# The scalar mass behind the critical dipole moment

**Student:** To find when a donor–acceptor pair in silicon binds an electron, I would take the critical dipole moment for a free electron and replace the Bohr radius by a scaled one. But that radius contains a single mass. If the band has different masses in different directions, which one goes in, and why should there be a critical moment at all?

**Lecturer:** Fix the model first. An ionised donor of charge $+e$ sits at $+\mathbf n d/2$ and an ionised acceptor of charge $-e$ at $-\mathbf n d/2$, where $\mathbf n$ is a unit vector. Both are fixed point charges in a uniform, isotropic dielectric of relative permittivity $\varepsilon$, without free carriers. One electron moves in a single parabolic valley, and a bound state lies below the valley minimum, our zero of energy. For now the valley has a scalar mass $m$. Measure lengths in the scaled Bohr radius $a^*=4\pi\varepsilon_0\varepsilon\hbar^2/(me^2)$ and energies in $\hbar^2/(ma^{*2})$. Then

$$H=-\tfrac12\nabla^2-\frac1{|\mathbf r-D\mathbf n/2|}+\frac1{|\mathbf r+D\mathbf n/2|},\qquad D=\frac d{a^*}.\tag{1}$$

Thus $D$ is the dipole moment in units of $ea^*$. Far from the pair the potential is $-D\cos\theta/r^2+O(r^{-4})$, with $\theta$ measured from $\mathbf n$. Keeping the first term at all distances defines the point dipole.

**Student:** That potential attracts over half of space however small $D$ is. Where does a threshold come from?

**Lecturer:** From the kinetic energy, which scales with length in the same way. Let $L^2$ be the angular operator with eigenvalues $l(l+1)$, and let $\chi$ be a normalised eigenfunction of $L^2-2D\cos\theta$ with eigenvalue $\lambda$. Put $\psi=r^{-1/2}g(t)\chi$, where $t=\ln r$ and $g$ is real and vanishes outside a finite interval. For the point dipole, integration by parts gives

$$2\langle\psi|H|\psi\rangle=\int\left[g'^2+\left(\lambda+\tfrac14\right)g^2\right]dt.\tag{2}$$

If the lowest $\lambda$ is at least $-1/4$, every angular channel is non-negative and nothing is bound. If it lies below $-1/4$, a broad enough bump $g$ makes the integral negative, and so does every translate of that bump in $t$. The threshold is therefore the largest $D$ for which $L^2+\tfrac14-2D\cos\theta$ is non-negative:

$$\frac1{2D_c}=\max_\chi\frac{\langle\chi|f|\chi\rangle}{\langle\chi|L^2+\tfrac14|\chi\rangle},\qquad f=\cos\theta.\tag{3}$$

Call this scalar-mass threshold $D_0$. The maximiser $\chi_0$ is the ground state of the angular operator, so it is nodeless, nondegenerate and symmetric about $\mathbf n$. With the Legendre expansion $\chi_0=\sum_l b_lP_l(\cos\theta)$, its equation becomes

$$\left(l+\tfrac12\right)^2b_l=2D_0\left[\frac l{2l-1}\,b_{l-1}+\frac{l+1}{2l+3}\,b_{l+1}\right].\tag{4}$$

The smallest positive value that admits a decaying solution is $D_0=$ 0.6393. Taking $b_0=1$, the next three coefficients are 0.587, 0.0804 and 0.00505. For the free-electron mass and $\varepsilon=1$, the critical moment $D_0ea_0$ is 1.625 debye.

**Student:** Translates pushed towards the origin keep the same negative integral while their norm goes to zero. So above threshold the point dipole has no ground state. And my pair has a finite length. Why should (3) apply to it?

**Lecturer:** The point dipole is indeed unbounded below there, whereas the pair, with its Coulomb singularities, is bounded below. Two arguments carry the threshold over. First, the potential of the pair is an average of point dipoles, each of moment $D$, along the segment joining the charges:

$$-\frac1{|\mathbf r-D\mathbf n/2|}+\frac1{|\mathbf r+D\mathbf n/2|}=\frac1D\int_{-D/2}^{D/2}\left[-D\,\frac{\mathbf n\cdot(\mathbf r-s\mathbf n)}{|\mathbf r-s\mathbf n|^3}\right]ds.\tag{5}$$

The kinetic energy is invariant under translations, so $H$ is the same average of shifted point-dipole Hamiltonians. For $D\le D_c$ each is non-negative, and the pair binds nothing.

Second, for $D>D_c$, take non-overlapping translates of the bump farther and farther out. The $O(r^{-4})$ remainder adds to (2) a term that falls as the inverse square of the bump's radius. Infinitely many translates therefore stay negative, and the variational principle gives infinitely many bound states.

Both arguments also hold for charges $\pm Ze$ with $D=Zd/a^*$, so the threshold fixes the moment, whatever the length. For our singly charged pair the critical separation is $d_c=D_ca^*$.

## Where the assumption enters

**Student:** Neither of those two arguments needs the mass to be a scalar. Which step does?

**Lecturer:** The splitting of the kinetic energy into a radial part and $L^2/(2r^2)$, which led to (2). Drop the assumption and give the valley positive principal masses $m_x,m_y,m_z$. Define the mass in $a^*$ as their harmonic mean,

$$\frac1m=\frac13\left(\frac1{m_x}+\frac1{m_y}+\frac1{m_z}\right).$$

The kinetic energy is then $-\tfrac12\nabla\cdot W\nabla$, where $W$ is diagonal with entries $w_i=m/m_i$. Write $W=1+Q$. The tensor $Q$ measures the anisotropy, and our choice of $m$ makes it traceless.

**Student:** Now the kinetic energy mixes different $l$, and the separation behind (2) is lost.

**Lecturer:** Stretch the coordinates to recover it. Put $\mathbf r=W^{1/2}\boldsymbol\rho$ and $\boldsymbol\rho=\rho\,\mathbf u$, with $\mathbf u$ a unit vector. The Jacobian is constant, and the kinetic energy becomes $-\tfrac12\nabla_\rho^2$. The point-dipole potential becomes $-Df(\mathbf u)/\rho^2$, with

$$f(\mathbf u)=\frac{\mathbf n\cdot W^{1/2}\mathbf u}{(\mathbf u\cdot W\mathbf u)^{3/2}}.\tag{6}$$

This is still an inverse-square potential. Equations (2) and (3) hold with $\rho$ in place of $r$ and this $f$ in place of $\cos\theta$. The average (5) is untouched, and the remainder falls as $\rho^{-4}$. So for any positive masses the pair binds no state up to a threshold and infinitely many above it. The anisotropy changes the value of $D_c$.

## The first correction

**Student:** To find that change, don't you need the perturbed angular function?

**Lecturer:** Not at first order, because the quotient (3) is stationary at its nondegenerate maximum. A change $\delta f$ alters the numerator, evaluated with the old $\chi_0$, so

$$\frac{\delta D_c}{D_0}=-\frac{\langle\delta f\rangle}{\langle\cos\theta\rangle}.\tag{7}$$

Here $\cos\theta=\mathbf n\cdot\mathbf u$, and the brackets denote the normalised average with weight $\chi_0^2$. Expanding (6) to first order in $Q$ gives

$$\delta f=\tfrac12\,\mathbf n\cdot Q\mathbf u-\tfrac32\cos\theta\;\mathbf u\cdot Q\mathbf u.$$

Since $\chi_0$ is symmetric about $\mathbf n$, average over the azimuth first. With $Q_{nn}=\mathbf n\cdot Q\mathbf n$, the factor $\mathbf n\cdot Q\mathbf u$ averages to $Q_{nn}\cos\theta$. The factor $\mathbf u\cdot Q\mathbf u$ averages to

$$Q_{nn}\cos^2\theta+\tfrac12(\operatorname{tr}Q-Q_{nn})\sin^2\theta=Q_{nn}P_2(\cos\theta).$$

Using $P_1P_2=\tfrac25P_1+\tfrac35P_3$, the azimuthal average of $\delta f$ is

$$Q_{nn}\left[\left(\tfrac12-\tfrac35\right)P_1-\tfrac9{10}P_3\right].$$

Insert this into (7):

$$D_c=D_0\left[1+\kappa\,Q_{nn}+O(Q^2)\right],\qquad\kappa=\frac1{10}+\frac9{10}\,\frac{\langle P_3\rangle}{\langle P_1\rangle}.\tag{8}$$

The coefficients from (4) give $\langle P_1\rangle=$ 0.362 and $\langle P_3\rangle=$ 0.00858, so $\kappa=$ 0.121.

**Student:** That looks too small. If I raise all three inverse masses by a given fraction, the critical separation rises by the same fraction. Why isn't $\kappa$ close to one?

**Lecturer:** That common change is already in $a^*$. A traceless $Q$ that raises the inverse mass along $\mathbf n$ lowers its mean across $\mathbf n$. In the $P_1$ term the numerator of (6) then contributes $+1/2$ and the denominator $-3/5$, which leaves $-1/10$.

For a valley with $m_x=m_y$, write $Q=\operatorname{diag}(-q/2,-q/2,q)$ with $q=m/m_z-1$. If the pair makes an angle $\alpha$ with the $z$ axis, then $Q_{nn}=qP_2(\cos\alpha)$, and to first order

$$d_c=D_0a^*\left[1+\kappa\,q\,P_2(\cos\alpha)\right].\tag{9}$$

The correction vanishes at $\cos^2\alpha=1/3$, and it also vanishes when averaged over all directions of the pair.

## The size for the pair in silicon

**Student:** How much does that move the critical separation?

**Lecturer:** Take the static permittivity of silicon, $\varepsilon=$ 11.7 (compiled value, Ioffe Institute). For the valley, assume $m_x=m_y=$ 0.2 $m_e$ and $m_z=$ 0.9 $m_e$. These masses are parameters of a single-valley model, and the lengths that follow belong to that model.

The harmonic mean is $m=$ 0.270 $m_e$, which gives $a^*=$ 2.29 nm. The scalar-mass rule puts the threshold at $d_0=D_0a^*=$ 1.47 nm. The anisotropy is $q=$ −0.70. Equation (9) then lowers the critical separation by 8.5% for a pair along the heavy axis $z$, and raises it by 4.2% for a pair across that axis.

**Student:** You expanded in $q$ and then inserted a value larger than one half in magnitude. Your linear term is also reduced by a cancellation that the higher terms need not share. I don't trust even the signs.

**Lecturer:** Then solve the angular problem without expanding. At threshold, $\rho^{-1/2}\chi(\mathbf u)$ is a zero-energy solution for the point dipole. It is homogeneous of degree $-1/2$, so in the original coordinates it has the form $r^{-1/2}\Phi(\hat{\mathbf r})$. Define an angular operator $K$ by $-\nabla\cdot W\nabla(r^{-1/2}\Phi)=r^{-5/2}K\Phi$. The threshold is the smallest positive eigenvalue $D$ of

$$K\Phi=2D\,(\mathbf n\cdot\hat{\mathbf r})\,\Phi.\tag{10}$$

Use normalised spherical harmonics $Y_{l\mu}$ about the $z$ axis, with the standard gradient formula

$$\partial_z\left(r^sY_{l\mu}\right)=r^{s-1}\left[(s-l)A_{l+1}Y_{l+1,\mu}+(s+l+1)A_lY_{l-1,\mu}\right],\qquad A_l=\sqrt{\frac{l^2-\mu^2}{4l^2-1}}.$$

Our operator is $-\nabla\cdot W\nabla=-w_x\nabla^2+(w_x-w_z)\partial_z^2$. Applying the formula with $s=-1/2$ and then with $s=-3/2$ shows that $K$ is symmetric and diagonal in $\mu$, with nonzero elements

$$K_{ll}=\left(l+\tfrac12\right)^2\left[w_x-(w_x-w_z)\left(A_l^2+A_{l+1}^2\right)\right],$$

$$K_{l,l+2}=K_{l+2,l}=(w_x-w_z)\left(l+\tfrac12\right)\left(l+\tfrac52\right)A_{l+1}A_{l+2}.$$

For the pair along $z$, I keep $\mu=0$ and $l<20$. For the pair along $x$, I keep the real harmonics proportional to $\cos\mu\varphi$, where $\varphi$ is the azimuth from the $x$ axis, with $\mu\le4$ and $l-\mu\le9$. Diagonalisation gives the last two columns of the table; shifts are relative to $d_0$.

| Pair direction | $d_c$ from (9), nm | Shift, % | $d_c$ from (10), nm | Shift, % |
|---|---|---|---|---|
| Along the heavy axis | 1.34 | -8.5 | 1.14 | -22.0 |
| Across the heavy axis | 1.53 | 4.2 | 1.34 | -8.5 |

**Student:** Across the axis the sign has reversed. How do I know that the higher orders did that, rather than a mistake in (8) or a basis that is too small?

**Lecturer:** Differentiate the matrix solutions at $q=0$. The slopes of $D_c/D_0$ are 0.121 along the axis and −0.0607 across it. These are $\kappa$ and $-\kappa/2$, as (9) requires, and they were obtained without the expansion of (6).

As for the basis, cutting it to $\mu\le3$ and $l-\mu\le7$ changes the transverse threshold by less than one part in a thousand. For the pair along the axis, maximising (3) with the full function (6), over polynomials in $\cos\theta$ of degree seven, reproduces the threshold from (10) within the same margin.

**Student:** Then what does the first-order formula get right for these masses?

**Lecturer:** The difference between the two orientations. It predicts a gap of 0.187 nm between their critical separations, and the full solution gives 0.198 nm. The higher orders lower the threshold by a further 13.5% of $d_0$ along the axis and 12.7% across it. Each of these amounts exceeds the corresponding first-order term, but they differ from each other by less than a fifth, so most of their effect cancels in the gap.

In this model, then, dropping the scalar mass shortens the critical separation by 22.0% along the heavy axis and by 8.5% across it. Take a pair with $d=$ 1.25 nm. The scalar-mass rule and the first-order formula both predict no bound state in either orientation. By (10) this pair binds none when it lies across the heavy axis, and infinitely many when it lies along it.

The plot below shows the first-order critical separation (9) against the angle $\alpha$ at $q=$ −0.70 and $a^*=$ 2.29 nm, with the two solutions of (10) as points. The curve crosses the scalar-mass value $d_0$, whereas both points lie below $d_0$ and fall short of the curve by nearly the same amount. Only the point for the pair along the heavy axis lies below the line $d=$ 1.25 nm, so that this pair is above threshold there.

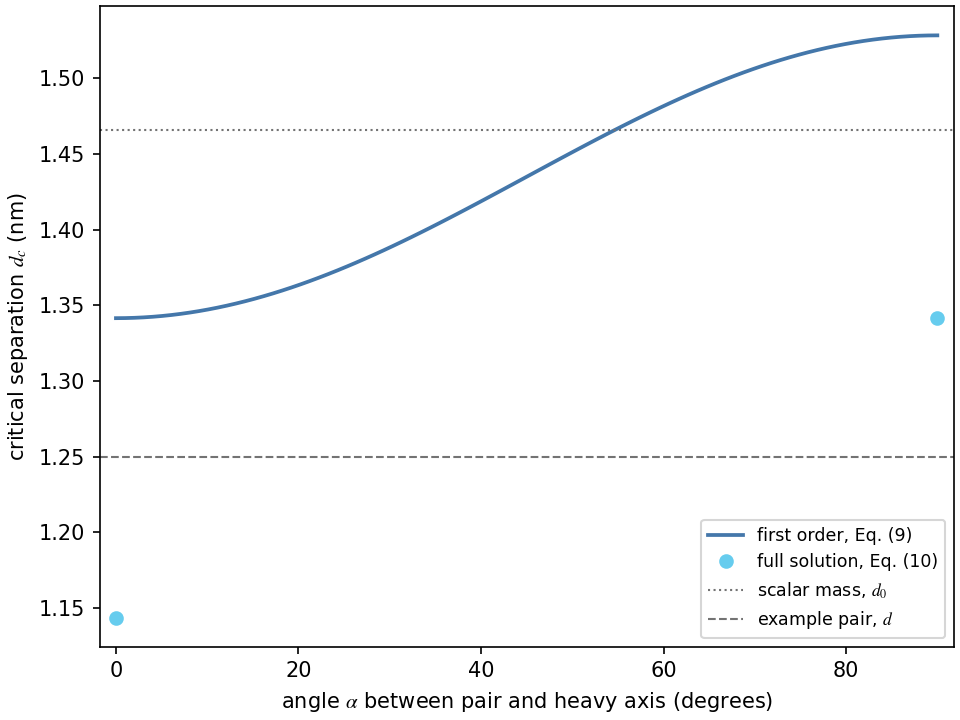

